MULTIPOLE MOMENTS AND TRUNCATION OF THE spd DISTRIBUTIONS IN MNDO/d

Problem. A phosphorus atom carries one s, three p and five d valence orbitals. In MNDO/d a product of two orbitals on one atom is represented by its multipoles of rank l ≤ 2, and each dipole or quadrupole by an array of point charges. By two independent methods, (a) find the ranks that the products contain, (b) evaluate ⟨p_z|x|d_xz⟩, ⟨s|xy|d_xy⟩ and ⟨d_xz|xy|d_yz⟩ and the charge separations they fix, and (c) find how the error of truncation at l = 2 decays with the distance from a monopole. Then (d) apply the result to a model of the phosphate ion and (e) state what each method assumes.

1. CONVENTIONS

Formulas are in atomic units, with lengths in bohr (a₀). The nucleus is at the origin. A position is r n, where n = (X, Y, Z) is a unit vector, so that x = rX, y = rY and z = rZ. The average over all directions is written av[…].

The orbitals are χ_μ = u_a(r) f_μ(n)/√(4π), where a = s, p or d names the shell. The real angular factors, normalised to av[f²] = 1, are

s: 1
p_x, p_y, p_z: √3 X, √3 Y, √3 Z
d_xy, d_xz, d_yz: √15 XY, √15 XZ, √15 YZ
d_x²−y², d_z²: (√15/2)(X² − Y²), (√5/2)(3Z² − 1).   (1)

A distribution is a product χ_μχ_ν, taken without the sign of the electron's charge. Nine orbitals give 9·10/2 = 45 distributions: 1 ss, 3 sp, 6 pp, 5 sd, 15 pd and 15 dd. A distribution carries rank l if f_μf_ν has a non-zero part made of spherical harmonics of degree l.

The radial factors are normalised Slater functions of principal quantum number 3, u_a = (2ζ_a)^(7/2) r² exp(−ζ_a r)/√(6!). Hence

u_a u_b = K r⁴ exp(−βr), with K = (4ζ_aζ_b)^(7/2)/6! and β = ζ_a + ζ_b,

and the radial moments are

⟨r^k⟩_ab = ∫₀^∞ u_a u_b r^(k+2) dr = K (k + 6)!/β^(k+7).   (2)

The monopole is a unit point charge at R N, with N a unit vector. Its interaction with a distribution is

V_μν = ∫ χ_μχ_ν/|r n − R N| d³r.   (3)

In formulas for V, the letters X, Y, Z denote the components of N. The truncation error ΔV is V minus the value obtained when the parts of rank l > 2 are removed from the distribution.

Both routes lead to the radial function

G_l(R) = R^(−l−1) ∫₀^R u_a u_b r^(l+2) dr + R^l ∫_R^∞ u_a u_b r^(1−l) dr.   (4)

In terms of the lower and upper incomplete gamma functions γ and Γ,

G_l = K [γ(l + 7, βR)/(β^(l+7) R^(l+1)) + R^l Γ(6 − l, βR)/β^(6−l)].   (5)

Subtracting (4) from ⟨r^l⟩_ab/R^(l+1) leaves the integral of u_a u_b r² [r^l/R^(l+1) − R^l/r^(l+1)] over r > R. The bracket is positive there and smaller than its first term, so

0 < ⟨r^l⟩_ab/R^(l+1) − G_l < K Γ(l + 7, βR)/(β^(l+7) R^(l+1)).   (6)

Since Γ(l + 7, βR) is exp(−βR) times a polynomial, G_l approaches ⟨r^l⟩_ab/R^(l+1) with an exponentially decaying remainder.

The charge separations D are defined by two arrays. The pair has charges ±1/2 at (±D, 0, 0). The square has +1/4 at (D, D, 0) and (−D, −D, 0), and −1/4 at (D, −D, 0) and (−D, D, 0). Summing over the charges q_j gives

pair: Σ q_j x_j = D;   square: Σ q_j x_j y_j = D².   (7)

The pair is matched to the x moment of p_z d_xz, which defines D_pd. The square is matched to the xy moments of s d_xy and d_xz d_yz, which define D_sd and D_dd.

2. FIRST ROUTE: COUPLING OF ANGULAR MOMENTA

Step A1. The ranks.

Let |l,m⟩ be the spherical harmonic Y(l,m) with Condon–Shortley phases, and put C(l,m) = √(4π/(2l + 1)) Y(l,m). Write a 3j symbol with its two rows separated by a semicolon. Gaunt's formula for the angular integral is

⟨l₁,m₁|C(l,m)|l₂,m₂⟩ = (−1)^m₁ √[(2l₁ + 1)(2l₂ + 1)] (l₁ l l₂; 0 0 0)(l₁ l l₂; −m₁ m m₂).   (8)

It vanishes unless m₁ = m + m₂, the triangle rule |l₁ − l₂| ≤ l ≤ l₁ + l₂ holds, and l₁ + l + l₂ is even. A real orbital is a combination of harmonics of one degree, so the last two conditions apply to it as well. The allowed ranks are

ss: 0
sp: 1
pp: 0, 2
sd: 2
pd: 1, 3
dd: 0, 2, 4.   (9)

It remains to show that the top rank L = l₁ + l₂ is present in each product. With M = m₁ + m₂ and b(n,k) the binomial coefficient,

(l₁ l₂ L; m₁ m₂ −M) = (−1)^(l₁−l₂+M) √[b(2l₁, l₁ + m₁) b(2l₂, l₂ + m₂)/((2L + 1) b(2L, L + M))],   (10)

which is non-zero for all allowed m₁ and m₂. Take two real orbitals built from the indices ±m₁ and ±m₂, with m₁, m₂ ≥ 0. The part of their product with azimuthal index m₁ + m₂ comes from the single term Y(l₁,m₁)Y(l₂,m₂). Its coefficient of rank L is proportional to two symbols of the form (10) and cannot vanish. Thus each pd distribution carries an octupole, each dd distribution carries a hexadecapole, and no rank exceeds 4.

Step A2. The three moments.

The angular parts of the orbitals and the operators are

p_z = |1,0⟩,   d_xz = (|2,−1⟩ − |2,1⟩)/√2,
d_yz = i(|2,−1⟩ + |2,1⟩)/√2,   d_xy = i(|2,−2⟩ − |2,2⟩)/√2,
x = r [C(1,−1) − C(1,1)]/√2,   xy = i r² [C(2,−2) − C(2,2)]/√6.

Every 3j symbol needed has an even sum in its upper row. It is therefore unchanged by a permutation of columns or by reversal of all signs in the lower row.

For pd, (10) gives (1 1 2; 0 0 0) = √(2/15) and (1 1 2; 0 −1 1) = −1/√10. By (8), ⟨1,0|C(1,∓1)|2,±1⟩ = −1/√5. Two of the four terms in the matrix element satisfy the rule on m, and each has the coefficient −1/2:

⟨p_z|x|d_xz⟩ = 2 (−1/2)(−1/√5) ⟨r⟩_pd = ⟨r⟩_pd/√5.   (11)

For sd, (0 2 2; 0 0 0) = (0 2 2; 0 −2 2) = 1/√5, so ⟨0,0|C(2,∓2)|2,±2⟩ = 1/√5. The two surviving terms each have the coefficient −i²/√12 = 1/√12:

⟨s|xy|d_xy⟩ = 2 (1/√12)(1/√5) ⟨r²⟩_sd = ⟨r²⟩_sd/√15.   (12)

For dd, Racah's formula gives (2 2 2; 0 0 0) = −√(2/35) and (2 2 2; −1 2 −1) = −√(3/35). With the phase (−1)^m₁ = −1, equation (8) yields ⟨2,±1|C(2,±2)|2,∓1⟩ = −√6/7. The two surviving terms each have the coefficient i²/(2√6):

⟨d_xz|xy|d_yz⟩ = 2 (−1/(2√6))(−√6/7) ⟨r²⟩_dd = ⟨r²⟩_dd/7.   (13)

Equating (11) to (13) with the array moments (7) gives

D_pd = ⟨r⟩_pd/√5,   D_sd² = ⟨r²⟩_sd/√15,   D_dd² = ⟨r²⟩_dd/7.   (14)

By (8), all moments of one class and one rank are the same radial integral times pure numbers. One separation for each class and rank therefore suffices, the other moments following from rotated arrays with numerical weights.

Step A3. The interaction with the monopole.

Let r_< and r_> be the smaller and the larger of r and R. The Laplace expansion and the addition theorem read

1/|r n − R N| = Σ_l [r_<^l/r_>^(l+1)] P_l(n·N),
P_l(n·N) = Σ_m C(l,m)(n) C(l,m)*(N),

where P_l is a Legendre polynomial and the star denotes complex conjugation. Inserted in (3), they separate the radial integral, which is (4), from the angular one:

V_μν = Σ_l A_l(N) G_l(R),   A_l(N) = Σ_m ⟨μ|C(l,m)|ν⟩ C(l,m)*(N).   (15)

By (9), truncation removes nothing from the 15 distributions of the classes ss, sp, pp and sd. It removes one term from each of the other 30. With (6), at large R,

ΔV(pd) = A₃G₃ → A₃⟨r³⟩_pd/R⁴,   ΔV(dd) = A₄G₄ → A₄⟨r⁴⟩_dd/R⁵.   (16)

By Step A1, neither A₃ nor A₄ vanishes identically in N.

Step A4. The coefficients for p_z d_xz and d_xz d_yz.

From (10), (1 3 2; 0 0 0) = −√(3/35) and (1 3 2; 0 −1 1) = √(8/105). Hence g = ⟨1,0|C(3,∓1)|2,±1⟩ = −2√30/35. With C(3,±1) = ∓(√3/4)(X ± iY)(5Z² − 1), the coefficient for p_z d_xz is

A₃ = (g/√2)[C(3,1)* − C(3,−1)*] = (3√5/35) X(5Z² − 1).   (17)

Likewise (2 4 2; 0 0 0) = √(2/35) and (2 4 2; −1 2 −1) = 2/√63, so h = ⟨2,±1|C(4,±2)|2,∓1⟩ = −2√10/21. For d_xz d_yz the two contributions with m = 0 cancel. With C(4,±2) = (√10/8)(X ± iY)²(7Z² − 1),

A₄ = (ih/2)[C(4,−2)* − C(4,2)*] = (5/21) XY(7Z² − 1).   (18)

3. SECOND ROUTE: CARTESIAN POLYNOMIALS AND POISSON'S EQUATION

Step B1. Averages over the sphere.

A monomial with an odd power of X, Y or Z averages to zero by reflection. For even powers, put k = k₁ + k₂ + k₃ and integrate x^(2k₁) y^(2k₂) z^(2k₃) exp(−r²) over all space in two ways. As a product of three Gaussian integrals it equals

π^(3/2) (2k₁ − 1)!! (2k₂ − 1)!! (2k₃ − 1)!!/2^k,

with (−1)!! = 1. In polar coordinates it equals the required average times

4π ∫₀^∞ r^(2k+2) exp(−r²) dr = π^(3/2) (2k + 1)!!/2^k.

Division gives

av[X^(2k₁) Y^(2k₂) Z^(2k₃)] = (2k₁ − 1)!! (2k₂ − 1)!! (2k₃ − 1)!!/(2k + 1)!!.   (19)

In particular av[X²Y²] = av[X²Z²] = 1/15 and av[X²Y²Z²] = 1/105.

Step B2. The three moments.

Inserting the angular factors (1) directly,

⟨p_z|x|d_xz⟩ = √45 av[X²Z²] ⟨r⟩_pd = ⟨r⟩_pd/√5,
⟨s|xy|d_xy⟩ = √15 av[X²Y²] ⟨r²⟩_sd = ⟨r²⟩_sd/√15,
⟨d_xz|xy|d_yz⟩ = 15 av[X²Y²Z²] ⟨r²⟩_dd = ⟨r²⟩_dd/7.

By (7) these are D_pd, D_sd² and D_dd² in turn, in agreement with (14).

Step B3. The ranks.

Each factor in (1) is the value on the unit sphere of a homogeneous harmonic polynomial of degree 0, 1 or 2; for d_z² it is (√5/2)(3z² − r²). A product f_μf_ν is thus the value of a homogeneous polynomial Q of degree at most 4.

Let H_l denote a homogeneous harmonic polynomial of degree l. On the unit sphere it is a spherical harmonic of that degree. The product rule and Euler's relation r ∂H_l/∂r = l H_l give

∇²(r^(2k) H_l) = 2k(2k + 2l + 1) r^(2k−2) H_l.   (20)

For ss, sp and sd, Q is itself harmonic, of degree 0, 1 and 2. For the other classes, (20) fixes the decomposition:

pp: Q = H₂ + r²H₀, with H₀ = ∇²Q/6;
pd: Q = H₃ + r²H₁, with H₁ = ∇²Q/10;
dd: Q = H₄ + r²H₂ + r⁴H₀, with H₀ = ∇²∇²Q/120 and H₂ = (∇²Q − 20r²H₀)/14.   (21)

In each line the leading polynomial is defined as the remainder, and (20) shows that it is harmonic. For dd, for instance, ∇²H₂ = (120H₀ − 120H₀)/14 = 0 and ∇²H₄ = ∇²Q − 14H₂ − 20r²H₀ = 0. Setting r = 1 gives the ranks 0 and 2 for pp, 1 and 3 for pd, and 0, 2 and 4 for dd.

Suppose that the leading polynomial vanished. Then r² would divide Q. Now r² is irreducible over the real numbers, since a linear factor would make it vanish on a plane. By unique factorisation it would divide one of the two orbital polynomials. A p polynomial has too low a degree, and a d polynomial would have to be a multiple of r², which is not harmonic. Hence H₃ ≠ 0 for all 15 pd products and H₄ ≠ 0 for all 15 dd products.

Step B4. The interaction with the monopole.

As a function of the position of the monopole, (3) is the solution of ∇²V = −4π χ_μχ_ν that is bounded and vanishes at infinity. By (21) the right side is a sum of terms −u_a u_b H_l(N). For each term try V = v(R) H_l(N). Because R^l H_l(N) is harmonic, the angular part of the Laplacian multiplies H_l(N) by −l(l + 1)/R², and

v″ + 2v′/R − l(l + 1)v/R² = −u_a u_b.   (22)

The homogeneous solutions are R^l and R^(−l−1). Variation of parameters puts v = c₁(R) R^(−l−1) + c₂(R) R^l, with the side condition c₁′R^(−l−1) + c₂′R^l = 0. Equation (22) then becomes

−(l + 1) c₁′ R^(−l−2) + l c₂′ R^(l−1) = −u_a u_b.

Solving the two linear equations,

c₁′ = u_a u_b R^(l+2)/(2l + 1),   c₂′ = −u_a u_b R^(1−l)/(2l + 1).

Boundedness at the origin requires c₁(0) = 0, and decay at infinity requires c₂(∞) = 0. Integration gives v = G_l/(2l + 1), so

V_μν = Σ_l H_l(N) G_l(R)/(2l + 1).   (23)

Truncation discards H₃ and H₄. By (6), at large R,

ΔV(pd) → H₃(N)⟨r³⟩_pd/(7R⁴),   ΔV(dd) → H₄(N)⟨r⁴⟩_dd/(9R⁵),   (24)

and the other four classes have no truncation error.

Step B5. The coefficients for p_z d_xz and d_xz d_yz.

For p_z d_xz, Q = √45 xz² and ∇²Q = 2√45 x. Thus H₁ = √45 x/5 and H₃ = √45 x(z² − r²/5). For d_xz d_yz, Q = 15xyz² and ∇²Q = 30xy. Thus H₀ = 0, H₂ = (15/7)xy and H₄ = 15xy(z² − r²/7). Equation (23) gives

V(p_z d_xz) = X G₁/√5 + (3√5/35) X(5Z² − 1) G₃,
V(d_xz d_yz) = (3/7) XY G₂ + (5/21) XY(7Z² − 1) G₄.   (25)

The last terms reproduce (17) and (18). Both routes therefore give ranks up to l = 4, the separations (14), and truncation errors that decay as R⁻⁴ for pd and as R⁻⁵ for dd. In a direction where the angular coefficient is zero, the error vanishes at every R.

4. THE HIGHER MOMENTS OF THE ARRAYS

An array of finite size has higher moments of its own. Let R exceed the distance of its charges from the nucleus, and expand each Coulomb term in Legendre polynomials. For the pair the even ranks cancel:

V(pair) = D X/R² + D³P₃(X)/R⁴ + O(R⁻⁶).

For the square the odd ranks cancel. The term of even rank l is (√2 D)^l [P_l((X + Y)/√2) − P_l((X − Y)/√2)]/(2R^(l+1)). Using X² + Y² = 1 − Z²,

V(square) = 3D²XY/R³ − (5/2) D⁴ XY(7Z² − 1)/R⁵ + O(R⁻⁷).

With the separations (14), the first terms equal the large-R limits of the retained terms in (25). The leading differences between distribution and array are then

p_z d_xz: [(3√5/35)⟨r³⟩_pd X(5Z² − 1) − D_pd³ P₃(X)]/R⁴,
d_xz d_yz: [(5/21)⟨r⁴⟩_dd + (5/2)D_dd⁴] XY(7Z² − 1)/R⁵.

The first bracket cannot vanish identically, because its first term varies with Z at fixed X and its second does not. The second bracket is positive. For these two distributions the arrays change the coefficients of the errors and leave the powers R⁻⁴ and R⁻⁵.

5. PHOSPHORUS IN A MODEL PHOSPHATE ION

Take the assumed exponents ζ_s = 2.0, ζ_p = 1.6 and ζ_d = 1.2, in units of 1/a₀. Represent the oxygen atoms by four point charges of assumed value q = −1, at an assumed distance R₀ = 1.5 Å. Their directions are (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1), each divided by √3. All numbers below belong to this model.

Equations (2) and (14) give

⟨r⟩_pd = 2.33 a₀, so D_pd = 0.550 Å;
⟨r²⟩_sd = 4.36 a₀², so D_sd = 0.562 Å;
⟨r²⟩_dd = 9.72 a₀², so D_dd = 0.624 Å.

The discarded ranks involve ⟨r³⟩_pd = 21.4 a₀³ and ⟨r⁴⟩_dd = 152 a₀⁴.

The energy matrix of an electron in the field of the four charges is W_μν = −q Σ V_μν, where Σ now runs over the four directions. These satisfy ΣX = 0, ΣXY = 0 and ΣX² = 4/3, and likewise for the other components. Hence ΣH₁ = 0. Also ΣH₂ = 0, because a harmonic quadratic form has zero trace. The series (23) truncated at l = 2 thus reduces to its monopole term. In it the five d orbitals have equal energy and do not couple to the p orbitals.

The discarded octupole supplies a coupling. For p_z d_xy, Q = √45 xyz is harmonic, and XYZ = 1/(3√3) in all four directions. By (23),

W_pd = −q (4√15/21) G₃.   (26)

The products p_x d_yz and p_y d_xz have the same Q and the same coupling.

The discarded hexadecapole splits the d shell. For the square of a d orbital, H₀ = av[Q] = 1, so ΣH₄ = ΣQ − 4. For d_xy, d_xz and d_yz (the set t₂), Q = 5/3 in each direction and ΣH₄ = 8/3. For d_z² and d_x²−y² (the set e), Q = 0 in each direction and ΣH₄ = −4. Products of two different d orbitals have H₀ = 0 and ΣQ = 0, so the d block is diagonal. Its splitting is

δ = W(t₂) − W(e) = −q (8/3 + 4) G₄/9 = −(20/27) q G₄.   (27)

The table evaluates (26) and (27) with (5) as the tetrahedron is enlarged. The columns marked "limit" use ⟨r^l⟩/R^(l+1) in place of G_l. Energies are in eV.

R (Å) | W_pd | W_pd, limit | δ | δ, limit
1.5 | 2.88 | 6.64 | 2.67 | 16.7
3.0 | 0.407 | 0.415 | 0.458 | 0.523
6.0 | 0.0259 | 0.0259 | 0.0163 | 0.0163
12.0 | 0.00162 | 0.00162 | 5.11 × 10⁻⁴ | 5.11 × 10⁻⁴

The last doubling of R divides W_pd by 16.0 and δ by 32.0, in agreement with 2⁴ and 2⁵. At R₀ the two quantities are the fractions 0.43 and 0.16 of their limiting forms. Both fractions are below one, as (6) requires, because part of each distribution lies beyond the charges.

The curves of W_pd and δ fall increasingly short of their limiting forms as the charges approach the nucleus, and at R₀ neither follows its power law. They are drawn from (26) and (27) against R for q = −1, ζ_p = 1.6 and ζ_d = 1.2, on logarithmic axes where the limits are straight lines of slope −4 and −5. The coupling joins its line sooner than the splitting does: at 3.0 Å they have reached the fractions 0.98 and 0.88 of their limits.

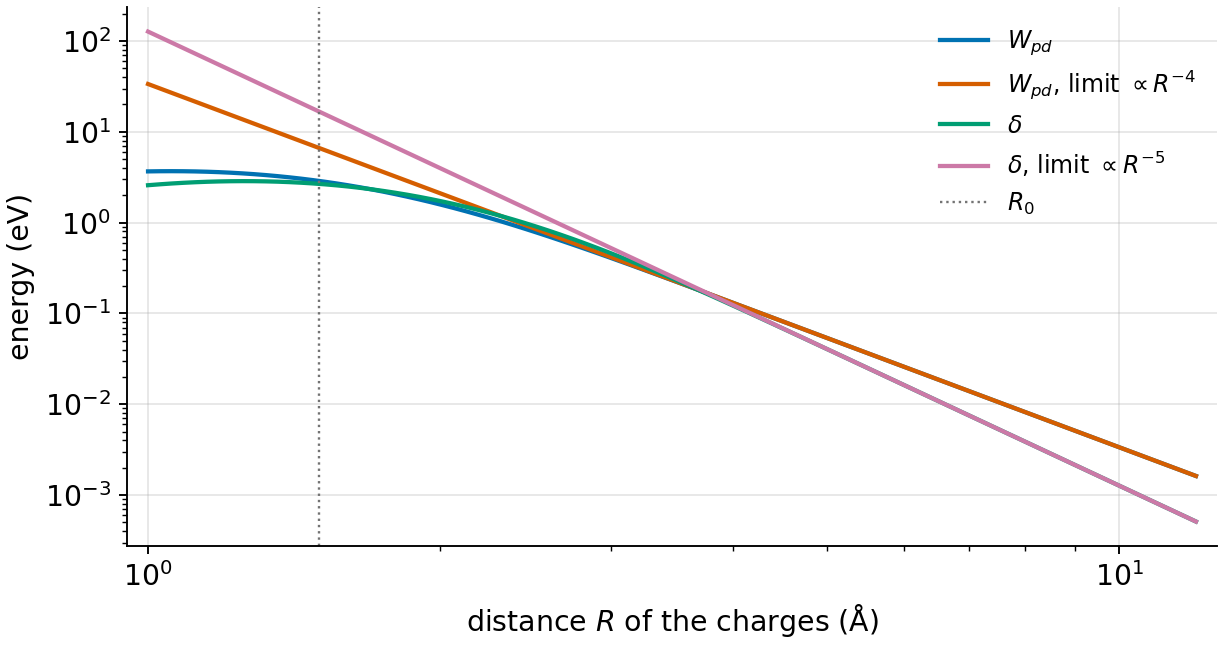

6. WHAT EACH ROUTE ASSUMES

Premises of both routes. The two orbitals share a centre, and each is a radial function times one of the angular factors (1). All orbitals of a shell share one radial function. These premises give the ranks and the factors 1/√5, 1/√15 and 1/7, whatever the radial functions, provided the moments exist. The separations (14) also rest on the charges and geometry chosen in (7).

The powers R⁻⁴ and R⁻⁵ require finite, non-zero values of ⟨r³⟩_pd and ⟨r⁴⟩_dd, a direction with a non-zero angular coefficient, and the limit of large R. The Slater form supplies the closed expressions (2) and (5) and the exponential bound (6).

The partner is a point charge acting through the undamped Coulomb kernel. A damped kernel with a constant length κ expands as 1/√(R² + κ²) = 1/R − κ²/(2R³) + …, so it alters a monopole term at order R⁻³. That change is no part of ΔV as defined here.

Premises of the first route. It takes as known the orthogonality of the spherical harmonics, Gaunt's formula, the values of the 3j symbols, the addition theorem and the Laplace expansion. The expansion is integrated over angles term by term at r ≠ R, where it converges uniformly. One phase convention must be used for orbitals, operators and (8) alike. The Coulomb law enters through the Laplace expansion.

Premises of the second route. It takes as known the Gaussian integral, Euler's relation and unique factorisation of polynomials. It uses the uniqueness of a bounded solution of Poisson's equation that vanishes at infinity. It needs no coupling coefficients and no complex phases, the signs being fixed by (1). The Coulomb law enters through Poisson's equation.